\section{Conserved nonlinear growth: scales and limits}

Consider a model homoepitaxial semiconductor film without a step-edge barrier. In the frame moving with its mean height,
\begin{equation}
\partial_t h=-K\nabla^4h+q\nabla^2(\nabla h)^2+\eta ,\qquad
\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2D\,\delta^d(\mathbf x-\mathbf x')\delta(t-t'),
\end{equation}
with $K,D>0$, $0<d<4$ and wavenumbers below $1/a$. Let $\mathsf L$, $\mathsf H$ and $\mathsf T$ denote lateral length, height and time. Then $[K]=\mathsf L^4/\mathsf T$, $[q]=\mathsf L^4/(\mathsf H\mathsf T)$ and $[D]=\mathsf H^2\mathsf L^d/\mathsf T$, so $q^2D/K^3$ has dimension $\mathsf L^{d-4}$ and sets a crossover length.

\subsection*{One-loop flow}

With loop momenta $\mathbf p_\pm=\mathbf k/2\pm\mathbf p$, second order in $q$ gives
\begin{equation}
\delta K\,k^4=\frac{4q^2Dk^2}{K^2}\int\!\frac{d^dp}{(2\pi)^d}
\frac{(\mathbf p_+\!\cdot\mathbf p_-)\,p_+^2\,(\mathbf k\cdot\mathbf p_-)}{p_-^4(p_+^4+p_-^4)} .
\end{equation}
For small $k$ the angular average of the fraction is $(6-d)k^2/(4dp^4)$.

The noise correction is proportional to $k^4$, so $D$ is unchanged. To find the correction to $q$, add a tilt $\mathbf m\cdot\mathbf x$ to $h$. This produces the term $2q\,\mathbf m\cdot\nabla\nabla^2h$, of order $k^3$. In the loop, the tilt parts of the two decay rates cancel at $k=0$. Their sum is of order $k$ and multiplies a prefactor of order $k^3$, so $q$ is unchanged at one loop.

Integrating shells at $p=1/L$, with the running $\tilde K$ in the loop, gives
\begin{equation}
L\frac{d\tilde K}{dL}=\frac{6-d}{d}\,S_d\,\frac{q^2D}{\tilde K^2}L^{4-d},\qquad
S_d=\frac{2\pi^{d/2}}{\Gamma(d/2)(2\pi)^d}.
\end{equation}
At large $L$, $\tilde K\propto L^{(4-d)/3}$. The rate $\tilde Kk^4\propto k^z$ and the spectrum $D/(\tilde Kk^4)\propto k^{-d-2\alpha}$ then yield
\begin{equation}
\alpha=\frac{4-d}{3},\qquad z=\frac{8+d}{3},\qquad \beta=\frac{\alpha}{z}=\frac{4-d}{8+d}.
\end{equation}
For $d=2$ these are $2/3$, $10/3$ and $1/5$.

\subsection*{Both regimes for a film}

For $d=2$ the flow integrates to
\begin{equation}
\tilde K=K(1+y)^{1/3},\qquad y=\frac{L^2-a^2}{L_c^2},\qquad L_c^2=\frac{2\pi K^3}{3q^2D}.
\end{equation}
Summing the stationary spectrum from $1/L$ to $1/a$ gives
\begin{equation}
w^2=\frac{3DL_c^2}{8\pi K}\left[(1+y)^{2/3}-1\right].
\end{equation}
The bracket has the limits
\begin{equation}
\frac{2y}{3}\left(1-\frac y6+\cdots\right)\ (y\ll1),\qquad
y^{2/3}\left(1-y^{-2/3}+\cdots\right)\ (y\gg1).
\end{equation}
At fixed $L>a$, small $|q|$, small $D$ or large $K$ gives $w^2\propto D/K$. The opposite limits give $w^2\propto D^{2/3}|q|^{-2/3}$, independent of $K$. The crossover $y=1$ lies at
\begin{equation}
q_c^2=\frac{2\pi K^3}{3D(L^2-a^2)},\quad
D_c=\frac{2\pi K^3}{3q^2(L^2-a^2)},\quad
K_c^3=\frac{3q^2D(L^2-a^2)}{2\pi}.
\end{equation}

During growth from a flat surface, define the correlation length by $\xi^4=\tilde K(\xi)t$ and estimate the width by $w(\xi)$. With $t_c=L_c^4/K$,
\begin{align}
\xi&\simeq(Kt)^{1/4}\left[1+\frac{\sqrt{Kt}-a^2}{12L_c^2}\right] &&(a^4/K\ll t\ll t_c),\\
\xi&\simeq L_c\left(\frac{t}{t_c}\right)^{3/10}\left[1+\frac{1-a^2/L_c^2}{10}\left(\frac{t}{t_c}\right)^{-3/5}\right] &&(t\gg t_c).
\end{align}
The leading terms meet at $t_c$, where the growth law changes from $w\propto t^{1/4}$ to $w\propto t^{1/5}$.

\subsection*{Numbers for the model film}

Assume $K=0.1$ nm$^4$/s, $q=0.5$ nm$^3$/s, $a=0.3$ nm, growth rate $v=0.1$ nm/s and atomic volume $\Omega=0.02$ nm$^3$. Independent arrivals give the mean height over area $A$ a variance $v\Omega t/A=2Dt/A$, so $D=v\Omega/2=0.00100$ nm$^4$/s. Hence $L_c=2.89$ nm and $t_c=702$ s, reached at a thickness of 70.2 nm. At $L=10$ nm the parameter crossovers are $|q_c|=0.145$ nm$^3$/s, $D_c=8.39 \times 10^{-5}$ nm$^4$/s and $K_c=0.228$ nm$^4$/s.

The plot below shows the stationary width $w$ against $|q|$ at $L=10$ nm, with $K$, $D$ and $a$ fixed at the values above, together with the leading terms of its two limits. The full result leaves the plateau of 0.28 nm around $|q_c|$ and approaches the decrease $w\propto|q|^{-1/3}$ from below.

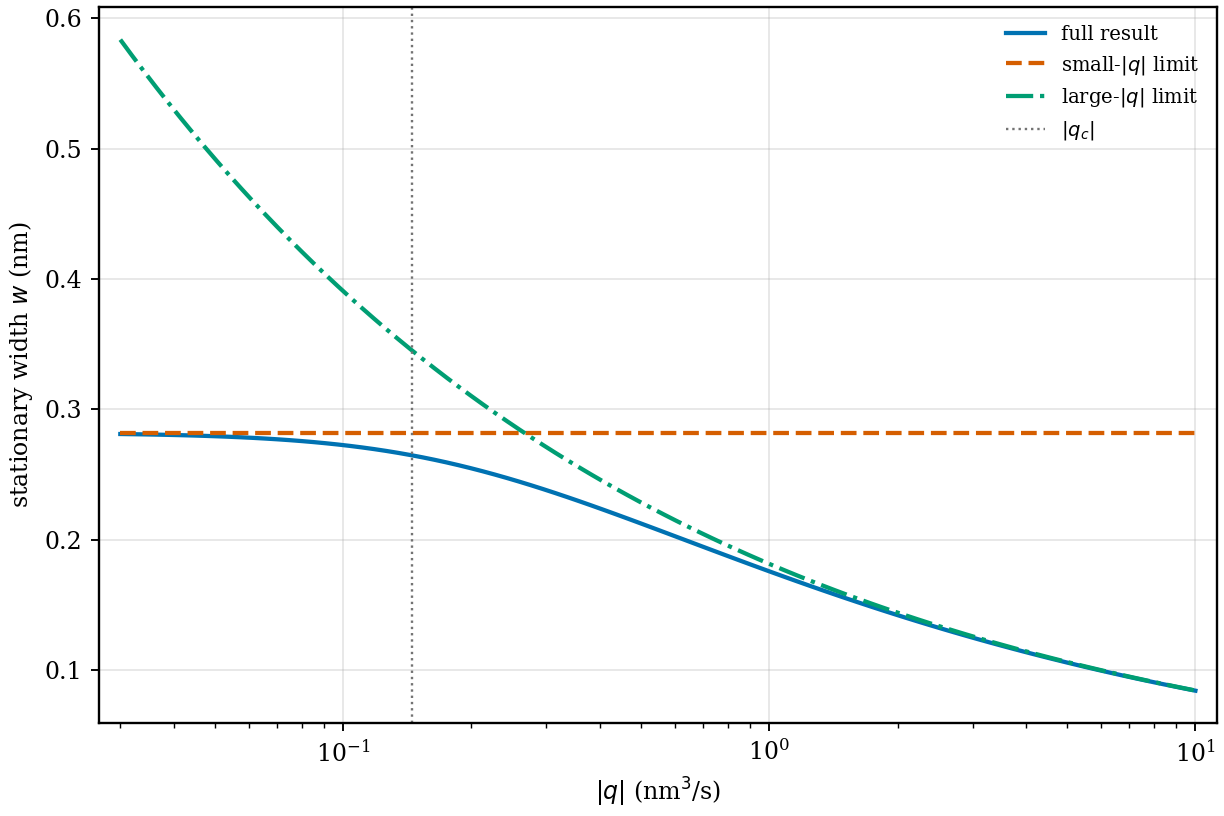

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $\xi$ from definition (nm) & $\xi$ from expansion (nm) & $w$ (nm)\\ \hline
10 & 1.01 & 1.01 & 0.0269\\
10000 & 6.54 & 6.55 & 0.153
\end{tabular}
\end{center}
The first row uses the early expansion and the second the late one.